# Deepest level that can empty thermally within a measurement time

A trap that holds an electron at energy $E_t$ in the gap releases it to the conduction band at a rate that falls exponentially with its depth $E=E_c-E_t$. A measurement that lasts for a time $t_m$ therefore divides the gap into levels that empty and levels that keep their charge. The dividing depth is

$$E_{\max}=kT\,\ln\!\left(\sigma_n v_n N_c t_m\right),$$

where $\sigma_n$ is the electron capture cross-section, $v_n$ the mean thermal speed of electrons and $N_c$ the effective density of states of the conduction band. The derivation below also gives the width of the division and the part of the gap that stays frozen.

## Premises and conventions

1. The trap has two charge states that differ by one electron. Its occupancy $f$ is the probability that the electron is present.
2. The level energy $E_t$ is the position of the Fermi level at which $f=1/2$ in equilibrium at temperature $T$. This definition absorbs the degeneracies of the two charge states.
3. Both bands are parabolic and isotropic, with masses $m_n$ and $m_p$. Their carriers are non-degenerate and thermalised at the lattice temperature $T$.
4. The emission rates depend on temperature alone. They keep their equilibrium values during the measurement, so lowering of the barrier by an electric field is left out at first.
5. There are no free holes at the trap during the measurement. Free electrons are excluded where the text says so.
6. Electrons and holes leave the trap by thermal emission to the bands. Light, tunnelling and transfer between traps are excluded.

All depths are measured from the local band edge, so band bending does not change them.

## Step 1: the capture coefficient

Let $n$ be the density of free electrons. An empty trap captures an electron at the rate $c_n n$, and the cross-section is defined by

$$c_n=\sigma_n v_n .$$

With $\varepsilon$ the kinetic energy above the band edge, the density of states, including both spins, is

$$g(\varepsilon)=\frac{4\pi(2m_n)^{3/2}}{h^3}\sqrt{\varepsilon}.$$

Non-degenerate electrons occupy these states with probability $\exp[-(\varepsilon+E_c-E_F)/kT]$. Integration over $\varepsilon$ gives

$$n=N_c\,e^{-(E_c-E_F)/kT},\qquad N_c=\int_0^\infty g(\varepsilon)e^{-\varepsilon/kT}d\varepsilon=2\left(\frac{2\pi m_n kT}{h^2}\right)^{3/2}.$$

The speed at energy $\varepsilon$ is $\sqrt{2\varepsilon/m_n}$. Its average over the same distribution is

$$v_n=\frac{\int_0^\infty \sqrt{2\varepsilon/m_n}\,\sqrt{\varepsilon}\,e^{-\varepsilon/kT}d\varepsilon}{\int_0^\infty\sqrt{\varepsilon}\,e^{-\varepsilon/kT}d\varepsilon}=\sqrt{\frac{8kT}{\pi m_n}} .$$

Multiplying the two results gives

$$v_nN_c=\frac{16\pi m_n(kT)^2}{h^3}.$$

For a constant mass this product grows as $T^2$.

## Step 2: the emission rate from detailed balance

In equilibrium each process is balanced by its own reverse. Electron emission from filled traps equals electron capture by empty ones:

$$e_n f=c_n n(1-f).$$

By premise 2 the equilibrium occupancy is

$$f=\frac{1}{1+e^{(E_t-E_F)/kT}},\qquad \frac{1-f}{f}=e^{(E_t-E_F)/kT}.$$

Substitution of $n$ and of this ratio gives

$$e_n=\sigma_nv_nN_c\,e^{-(E_c-E_F)/kT}\,e^{(E_t-E_F)/kT}.$$

The Fermi level cancels, and

$$e_n=\nu_n e^{-E/kT},\qquad \nu_n=\sigma_nv_nN_c .$$

The prefactor $\nu_n$ is a rate. By premise 4 the expression also holds when the trap is out of equilibrium.

The same argument applies to holes. Hole emission from an empty trap balances hole capture by a filled one, $e_p(1-f)=\sigma_pv_p\,p\,f$, with $p=N_ve^{-(E_F-E_v)/kT}$. Hence

$$e_p=\nu_p e^{-(E_t-E_v)/kT},\qquad \nu_p=\sigma_pv_pN_v ,$$

where $v_p$ and $N_v$ follow from the formulas of Step 1 with $m_p$ in place of $m_n$. Hole emission lifts a valence electron into the trap. It therefore fills the level and cannot empty it.

## Step 3: occupancy during the measurement

Let the trap have occupancy $f_0$ at time zero. Without free holes, the only way for its electron to leave is emission to the conduction band. Refilling occurs by electron capture and by hole emission, at the combined rate $r=\sigma_nv_nn+e_p\ge 0$ per empty trap:

$$\frac{df}{dt}=-e_nf+r(1-f).$$

Multiplication by $e^{e_nt}$ turns this into

$$\frac{d}{dt}\left(f e^{e_nt}\right)=r(1-f)e^{e_nt}\ge 0 .$$

The quantity in brackets never decreases, so

$$f(t)\ge f_0\,e^{-e_nt}.$$

This holds for any non-negative refilling rate, even one that varies in time. Refilling can delay the emptying but cannot speed it up.

An upper bound follows from the same equation. Integrating it from zero to $t$ and using $1-f\le1$ and $e^{-e_n(t-t')}\le1$ gives

$$f(t)\le f_0\,e^{-e_nt}+\int_0^t r\,dt' .$$

When the refilling integral vanishes, the two bounds coincide. A trap that starts full then has the emptied fraction

$$F(t)=1-f(t)=1-e^{-e_nt}.$$

## Step 4: the limiting depth

A criterion is needed for the word "empties". Take a level as emptied when its emission time constant $1/e_n$ is no longer than $t_m$. At the limit $e_nt_m=1$, and the emptied fraction without refilling is $1-1/e$. The condition reads

$$\nu_n t_m e^{-E_{\max}/kT}=1 ,$$

and its logarithm is the result:

$$\boxed{E_{\max}=kT\ln(\nu_nt_m)=kT\ln(\sigma_nv_nN_ct_m)}$$

The limit lies inside the gap, below the conduction-band edge, when $\nu_nt_m>1$ and $E_{\max}<E_g$.

A different criterion shifts the limit by a fixed multiple of $kT$. Let $\varphi$ be the required emptied fraction. Then $e_nt_m=\ln[1/(1-\varphi)]$, and

$$E_\varphi=E_{\max}-kT\ln\ln\frac{1}{1-\varphi}.$$

A small $\varphi$ makes the double logarithm negative and moves the limit deeper. Every level deeper than $E_\varphi$ loses less than the fraction $\varphi$ of its initial electrons, because the lower bound of Step 3 holds with or without refilling.

## Step 5: how sharp the limit is

Written relative to the limit, the emptied fraction is

$$F(E)=1-\exp\!\left[-e^{-(E-E_{\max})/kT}\right].$$

It passes from $9/10$ to $1/10$ as the depth increases by

$$\Delta E=kT\,\ln\frac{\ln 10}{\ln(10/9)},$$

which is 3.08 $kT$. The division is thus a smooth step whose width is set by temperature and does not depend on $t_m$.

For traps spread evenly in energy, the total emptied charge can be replaced by that of a sharp edge. Let $D$ be the trap density per unit energy, let all traps start full, and set refilling to zero. With $A=\nu_nt_m$ and the substitution $y=Ae^{-E/kT}$,

$$\int_0^\infty F\,dE=kT\int_0^A\frac{1-e^{-y}}{y}\,dy .$$

Integration by parts, together with $\int_0^\infty e^{-y}\ln y\,dy=-\gamma$, gives

$$\int_0^\infty F\,dE=kT\left[\ln A+\gamma+E_1(A)\right],\qquad E_1(A)=\int_A^\infty\frac{e^{-y}}{y}dy<\frac{e^{-A}}{A},$$

where $\gamma$ is the Euler constant. The part of the integral beyond the valence-band edge must be removed. Since $1-e^{-y}\le y$, it is at most $kT\,A\,e^{-E_g/kT}$. When this bound and $E_1(A)$ are dropped, the emptied density is

$$N_{\text{emptied}}= D\left(E_{\max}+\gamma kT\right).$$

The equivalent sharp edge lies deeper than $E_{\max}$ by $\gamma kT$.

## Step 6: the frozen part of the gap

The gap has two edges, and a complete statement about frozen levels must include hole emission. Now exclude free electrons as well as free holes, so that $r=e_p$.

The lower bound of Step 3 is $f\ge f_0e^{-e_nt}$. Exchanging the roles of electrons and holes gives $1-f\ge(1-f_0)e^{-e_pt}$. The occupancy change is therefore confined to

$$-f_0\left(1-e^{-e_nt_m}\right)\le f(t_m)-f_0\le(1-f_0)\left(1-e^{-e_pt_m}\right).$$

Call a level frozen when both exponential factors differ from one by less than $\varphi$. Its occupancy then changes by less than $\varphi$, whatever its initial value. This requires a depth greater than $E_{\varphi,n}$ below the conduction band and a height greater than $E_{\varphi,p}$ above the valence band, where

$$E_{\varphi,n}=kT\ln\frac{\nu_nt_m}{\ln[1/(1-\varphi)]},\qquad E_{\varphi,p}=kT\ln\frac{\nu_pt_m}{\ln[1/(1-\varphi)]}.$$

The frozen window has the width

$$W=E_g-E_{\varphi,n}-E_{\varphi,p}.$$

Hole emission also sets a ceiling that no measurement time can lift. For constant $r=e_p$ and a trap that starts full, the rate equation has the solution

$$f(t)=\frac{e_p}{e_n+e_p}+\frac{e_n}{e_n+e_p}e^{-(e_n+e_p)t}.$$

The emptied fraction never exceeds $e_n/(e_n+e_p)$. It can pass one half if $e_n>e_p$, which means

$$E<E^*=\frac{E_g}{2}+\frac{kT}{2}\ln\frac{\nu_n}{\nu_p}.$$

The formula for $E_{\max}$ grows without bound as $t_m$ increases, whereas the depth of levels that can become mostly empty stops at $E^*$. The upper bound of Step 3 shows when the simple formula may be used: the product $e_pt_m$, evaluated at the depth $E_{\max}$, must be small compared with one.

## Step 7: what moves the limit

**Time and cross-section.** Both enter through the logarithm. A factor of ten in either one moves $E_{\max}$ by $kT\ln10$.

**Temperature.** For constant $\sigma_n$ and $m_n$, the prefactor $\nu_n$ grows as $T^2$. Differentiation gives

$$\frac{dE_{\max}}{dT}=\frac{E_{\max}}{T}+2k .$$

The first term comes from the factor $kT$, the second from the growth of $\nu_n$.

**Electric field.** Suppose that a field lowers the emission barrier by $\Delta$ and leaves the prefactor unchanged. The rate then contains $E-\Delta$ in place of $E$, and the limiting depth rises to $E_{\max}+\Delta$.

**Energies from Arrhenius plots.** The depth $E$ is a free energy. Write it as $E=H-TS$ with constant $H$ and $S$. Then

$$e_n=\sigma_a v_nN_c\,e^{-H/kT},\qquad \sigma_a=\sigma_ne^{S/k}.$$

For constant $\sigma_n$, a plot of $\ln(e_n/T^2)$ against $1/T$ has the slope $-H/k$, and its intercept contains $\sigma_a$. The limit for the plotted energy is

$$H_{\max}=kT\ln(\sigma_av_nN_ct_m).$$

An Arrhenius energy must therefore be paired with the apparent cross-section $\sigma_a$ from the same plot. A free-energy depth is paired with $\sigma_n$.

## Numerical illustration: a pulsed drain-current test

An AlGaN/GaN transistor is held at 300 K. A bias fills traps in its GaN layer, and the drain current is then measured during a pulse of length $t_m=$ 10⁻⁶ s. The trap region is taken as free of mobile carriers during the pulse. The deviation of the current from its trap-free value is taken as proportional to the number of stored electrons.

The band gap is 3.44 eV (compiled value at 300 K, Wing 2021). The remaining parameters belong to a model and are assumed: an electron mass of 0.2 and a hole mass of 1 free-electron masses, and capture cross-sections of 10⁻¹⁵ cm² for electrons and 10⁻¹⁵ cm² for holes. The criterion for a frozen level is $\varphi=$ 0.01.

The thermal energy $kT$ is 25.9 meV. The formulas of Steps 1 and 2 give the following prefactors.

| Quantity | Electrons | Holes |
|---|---|---|
| Mean thermal speed (cm/s) | 2.41 × 10⁷ | 1.08 × 10⁷ |
| Effective density of states (cm⁻³) | 2.24 × 10¹⁸ | 2.51 × 10¹⁹ |
| Prefactor $\nu$ (s⁻¹) | 5.40 × 10¹⁰ | 2.70 × 10¹¹ |
| Product $\nu t_m$ | 5.40 × 10⁴ | 2.70 × 10⁵ |

The deepest level that empties within the pulse lies at

$E_{\max}=$ 0.282 eV below the conduction band.

At this depth $e_pt_m$ is 2.37 × 10⁻⁴⁸, so hole emission does not disturb the result. The transition from $9/10$ to $1/10$ emptied spans 79.7 meV. For an even distribution of traps, the equivalent sharp edge lies at 0.297 eV.

The frozen window follows from the stricter criterion. Its edges lie 0.401 eV below the conduction band and 0.442 eV above the valence band. The window is 2.60 eV wide, or 75 % of the gap. Most of the gap is therefore frozen in this model. Raising both cross-sections by two decades narrows the window by 0.238 eV and still leaves more than half of the gap frozen.

How does the division between emptied and filled levels move when the measurement lasts longer? The emptied fraction $F$ is plotted against the depth $E$ for traps that start full and are not refilled, with $t_m=$ 10⁻⁶ s, 1 ms and 1 s; the temperature is held at 300 K, the electron cross-section at 10⁻¹⁵ cm² and the electron mass at 0.2 free-electron masses. The step moves deeper while its shape stays the same, and each curve crosses the level $1-1/e$ at its own $E_{\max}$.

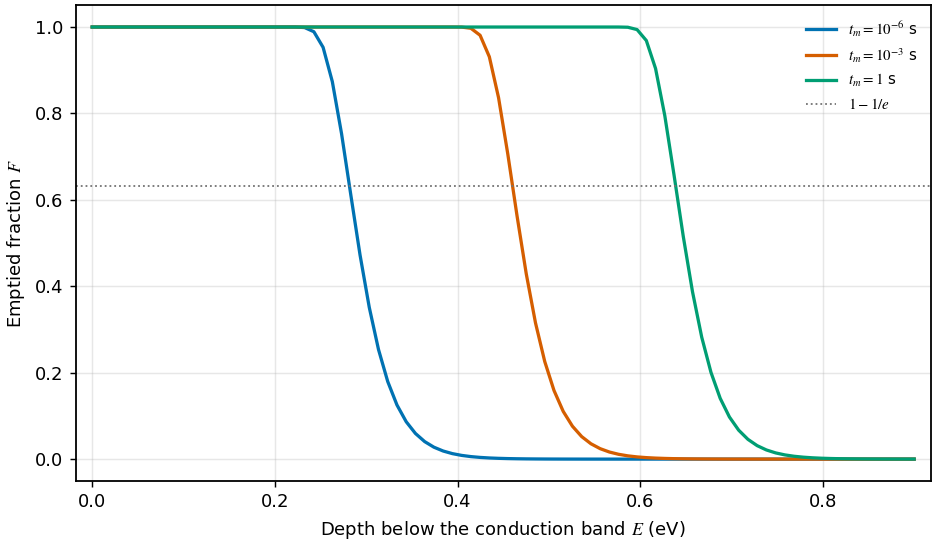

An assumed level at a depth of 0.5 eV shows what the pulse records. Its emission time constant is 4.65 ms, and by the end of the pulse it has released a fraction 2.15 × 10⁻⁴ of its electrons. The current deviation that it causes recovers by this same fraction, so the pulse measures the current with the charge of this level almost unchanged. A pulse ten times longer moves the limit deeper by 59.5 meV, and a temperature rise of one kelvin moves it by 1.11 meV.

At midgap the electron emission time constant is 1.45 × 10¹⁸ s. The ceiling $E^*$ of Step 6 lies at 1.70 eV. Charge stored near midgap thus acts as fixed charge throughout the pulse.